Spin and orbital signals at the L2,3 edges: the two-step model of Erskine, Stern and Stöhr

X-ray magnetic circular dichroism (XMCD) is the difference in absorption between photons that carry angular momentum +ħ and −ħ along a fixed axis. At the L3 and L2 edges, electrons leave the 2p shell for empty d states. The model splits this process into two steps. First, the photon creates excited electrons with a definite average spin and orbital polarization. Second, the empty d states act as a detector for that polarization. The derivation below obtains both polarizations and the resulting dichroism, then applies them to a model of fcc Ni.

1. Premises and conventions

The axis z is fixed. Spin up (↑) means s_z = +ħ/2, and spin down (↓) means s_z = −ħ/2. The photon label (+) or (−) gives its angular momentum along +z, whichever way the beam travels along the axis.

The premises are:

• Absorption is an electric dipole transition of one electron, with a rate given by Fermi's golden rule.
• The 2p shell is full. Spin-orbit coupling splits it into j = 3/2 (L3 edge) and j = 1/2 (L2 edge), and the two edges are integrated separately.
• Final states are d states on the absorbing atom. Transitions to s states are left out.
• The radial integral and all other prefactors are the same for both edges, both spins and all d orbitals. They form one constant K.
• The hole occupancy η(m′,σ) of each d spin-orbital lies between 0 and 1, and the hole density matrix is diagonal in m′ and σ.

An integrated edge intensity is then

I_j = K Σ η(m′,σ) |⟨2,m′,σ| C |j,m_j⟩|²,

summed over m_j, m′ and σ. Here C is the angular part of the dipole operator. Since the hole density matrix is diagonal, different final spin-orbitals contribute without cross terms.

2. Orbital factors for a (+) photon

For the (+) photon, C = −sinθ e^(iφ)/√2. It raises m by one and leaves the spin unchanged. Multiplying it into the three p functions gives:

C Y(1,1) = √(3/(16π)) sin²θ e^(2iφ) = √(2/5) Y(2,2)

C Y(1,0) = −√(3/(8π)) sinθ cosθ e^(iφ) = √(1/5) Y(2,1)

C Y(1,−1) = −√(3/(16π)) sin²θ = √(1/15) Y(2,0) + an s part

The last line uses sin²θ = 2/3 − (3cos²θ − 1)/3 and Y(2,0) = √(5/(16π)) (3cos²θ − 1). The constant 2/3 is the s part, which the premises exclude.

The squared factors a(m), labelled by the initial m, are therefore

a(1) = 2/5, a(0) = 1/5, a(−1) = 1/15,

in the ratio 6 : 3 : 1.

3. Spin content of the core levels

Write |m,σ⟩ for a p orbital with a spin. The state with the largest m_j is |1,↑⟩. Applying the lowering operator of total angular momentum repeatedly, and normalizing, gives the j = 3/2 states:

|3/2, 3/2⟩ = |1,↑⟩
|3/2, 1/2⟩ = √(2/3) |0,↑⟩ + √(1/3) |1,↓⟩
|3/2, −1/2⟩ = √(1/3) |−1,↑⟩ + √(2/3) |0,↓⟩
|3/2, −3/2⟩ = |−1,↓⟩

The j = 1/2 states are orthogonal to these at the same m_j:

|1/2, 1/2⟩ = √(2/3) |1,↓⟩ − √(1/3) |0,↑⟩
|1/2, −1/2⟩ = √(1/3) |0,↓⟩ − √(2/3) |−1,↑⟩

Let w_j(m,σ) be the total weight of |m,σ⟩ in level j, summed over m_j. Each |m,σ⟩ occurs in one state of a given j at most, so the weights are the squared coefficients:

m = 1, 0, −1 in that order
j = 3/2, spin up: 1, 2/3, 1/3
j = 3/2, spin down: 1/3, 2/3, 1
j = 1/2, spin up: 0, 1/3, 2/3
j = 1/2, spin down: 2/3, 1/3, 0

Because C raises m by one, the intensity becomes

I_j(+) = K Σ a(m) w_j(m,σ) η(m+1,σ),

summed over m and σ.

4. First step: polarization of the excited electrons

To find what the photon creates before any magnetic filtering, set every η to the same value. The strength going into spin σ is then proportional to W_j(σ) = Σ a(m) w_j(m,σ), summed over m:

W3(↑) = 2/5 + (1/5)(2/3) + (1/15)(1/3) = 5/9
W3(↓) = (2/5)(1/3) + (1/5)(2/3) + 1/15 = 3/9
W2(↑) = (1/5)(1/3) + (1/15)(2/3) = 1/9
W2(↓) = (2/5)(2/3) + (1/5)(1/3) = 3/9

The edge totals are T3 = 8/9 and T2 = 4/9, which is the 2:1 edge ratio. The spin-up fraction is 5/8, or 62.5 percent, at L3. It is 1/4, or 25 percent, at L2. The spin polarization P = (W(↑) − W(↓))/(W(↑) + W(↓)) is

P3 = +1/4, P2 = −1/2.

The orbital polarization follows from the sum over spin. For each m, the table gives w(m,↑) + w(m,↓) = 4/3 at L3 and 2/3 at L2. These sums do not depend on m, so the final orbitals m′ = 2, 1, 0 are populated in the ratio 6 : 3 : 1 at both edges. Hence

⟨L_z⟩/ħ = (6·2 + 3·1 + 1·0)/10 = 3/2

at L3 and at L2. The spin polarization changes sign between the edges, while the orbital polarization does not.

5. Reversing the photon

The (−) photon lowers m by one. Complex conjugation maps Y(l,m) to Y(l,−m), up to a sign, and interchanges the two photon operators, up to a sign. The squared factor for (−) starting from m therefore equals a(−m). The table also shows that w_j(m,σ) = w_j(−m,−σ), where −σ is the opposite spin. Reversing the photon thus has the same effect as reversing both m′ and σ of the holes. In particular, the total strengths W_j(↑) and W_j(↓) change places.

6. Second step: a pure spin moment

Let h↑ and h↓ be the numbers of d holes per atom with each spin. A pure spin moment here means that the holes of each spin are shared equally by the five d orbitals, so η(m′,σ) = h_σ/5. Inserting this into the intensity gives

I3(+) = (K/45)(5h↑ + 3h↓), I3(−) = (K/45)(3h↑ + 5h↓)
I2(+) = (K/45)(h↑ + 3h↓), I2(−) = (K/45)(3h↑ + h↓)

With Δ_j = I_j(+) − I_j(−), subtraction gives

Δ3 = K (2/45)(h↑ − h↓)
Δ2 = −K (2/45)(h↑ − h↓)

so Δ3 = −Δ2. The same result follows from the first step, because Δ_j = (K/5) T_j P_j (h↑ − h↓). The L3 edge has twice the strength and half the magnitude of polarization, with the opposite sign.

The link to the magnetic moment needs two signs. A full d shell has no net spin, so the d electrons have total S_z = −(ħ/2)(h↑ − h↓). The electron's magnetic moment is opposite to its spin, and with g = 2 it is −2μB S_z/ħ. The spin moment along z is therefore

m_s = μB (h↑ − h↓).

Spin-up holes thus belong to a moment along +z, and for such a moment Δ3 is positive.

The constant K can be removed by dividing by the helicity-averaged area of both edges:

M = [I3(+) + I3(−) + I2(+) + I2(−)]/2 = K (2/15)(h↑ + h↓)

With n = h↑ + h↓, this gives

Δ3/M = (1/3)(h↑ − h↓)/n, or m_s = 3 μB n Δ3/M.

7. Comparison: a pure orbital moment

Now let the holes be independent of spin but unequal in m′, so that η(m′,↑) = η(m′,↓) = η(m′). The spin sums 4/3 and 2/3 then apply. At L3,

Δ3 = K (4/3) [(2/5)(η(2) − η(−2)) + (1/5)(η(1) − η(−1))] = K (4/15) Σ m′ η(m′).

The m′ = 0 terms cancel. At L2 the factor 4/3 is replaced by 2/3, so Δ2 = Δ3/2. An orbital moment gives dichroism of the same sign at both edges in the ratio 2:1, whereas a spin moment gives opposite signs and equal magnitudes.

The plot below sketches the dichroism I(+) − I(−) across both edges for the two cases, with Δ3 positive and each curve scaled to its L3 peak. The line shape is not part of the model: each edge is drawn as a Gaussian with an assumed standard deviation of 0.1 times the L2–L3 separation. The curves coincide at L3, but at L2 the spin signal is reversed at full height, while the orbital signal keeps its sign at half height.

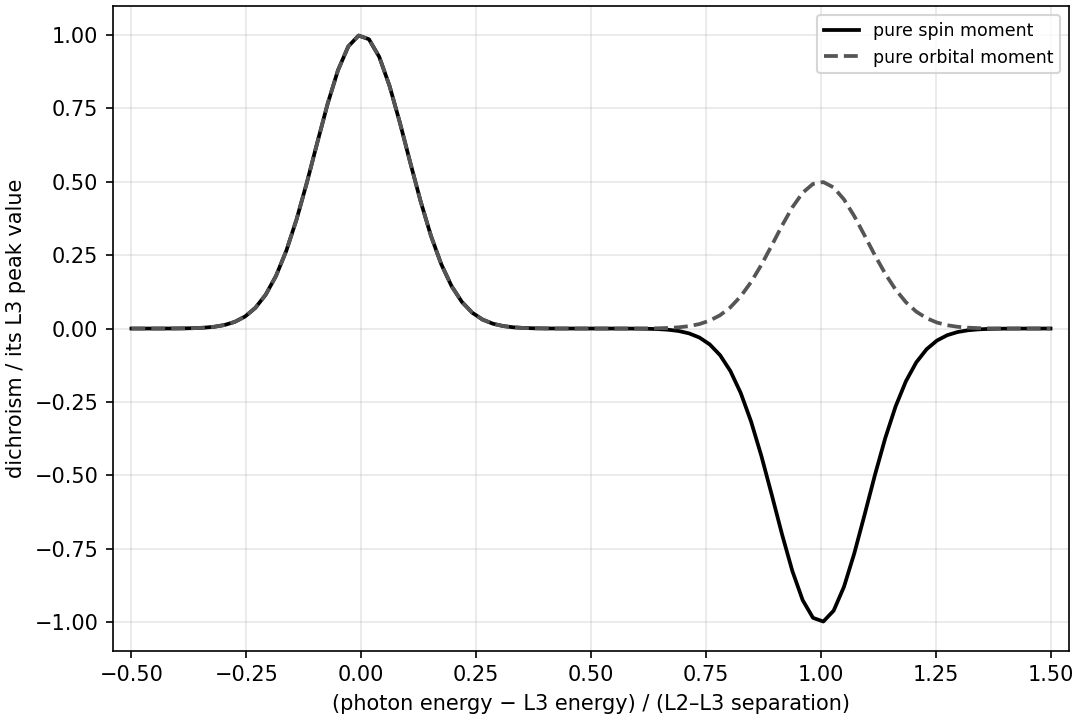

8. Numerical illustration: fcc Ni with minority holes only

The compiled spin moment of fcc Ni is 0.57 μB per atom (Ekholm 2018). The model assigns all of it to the d shell, fills the majority-spin d states, shares the minority holes equally among the five orbitals and sets the orbital moment to zero. The moment points along +z, so the majority electrons are spin down and the holes are spin up. Hence h↓ = 0 and

n = h↑ = m_s/μB = 0.57 holes per atom.

The formulas of section 6 give these integrated intensities per atom, in units of K:

L3: I(+) = 0.0633, I(−) = 0.0380, Δ3 = 0.0253
L2: I(+) = 0.0127, I(−) = 0.0380, Δ2 = −0.0253

The two differences cancel in the sum over both edges.

Next, let the beam be partly polarized, with an assumed degree of circular polarization c = 0.9. The beam is an incoherent mixture containing a fraction (1 + c)/2 of one photon type and (1 − c)/2 of the other. Reversing the polarization exchanges these fractions. The sum of the two measured intensities stays I(+) + I(−), while their difference becomes c[I(+) − I(−)]. With holes of spin up only, the measured asymmetry, defined as difference over sum, is c P_j:

L3: c P3 = 0.225
L2: c P2 = −0.450

The measured L3 difference divided by the averaged area M is c/3 = 0.300. This ratio does not contain n. With minority holes only, Δ3 and M both grow in proportion to the hole number, so their ratio does not determine the moment. To obtain the moment, divide the measured ratio by c and insert n into m_s = 3 μB n Δ3/M. For the model this returns 0.57 μB per atom, the value from which n was set.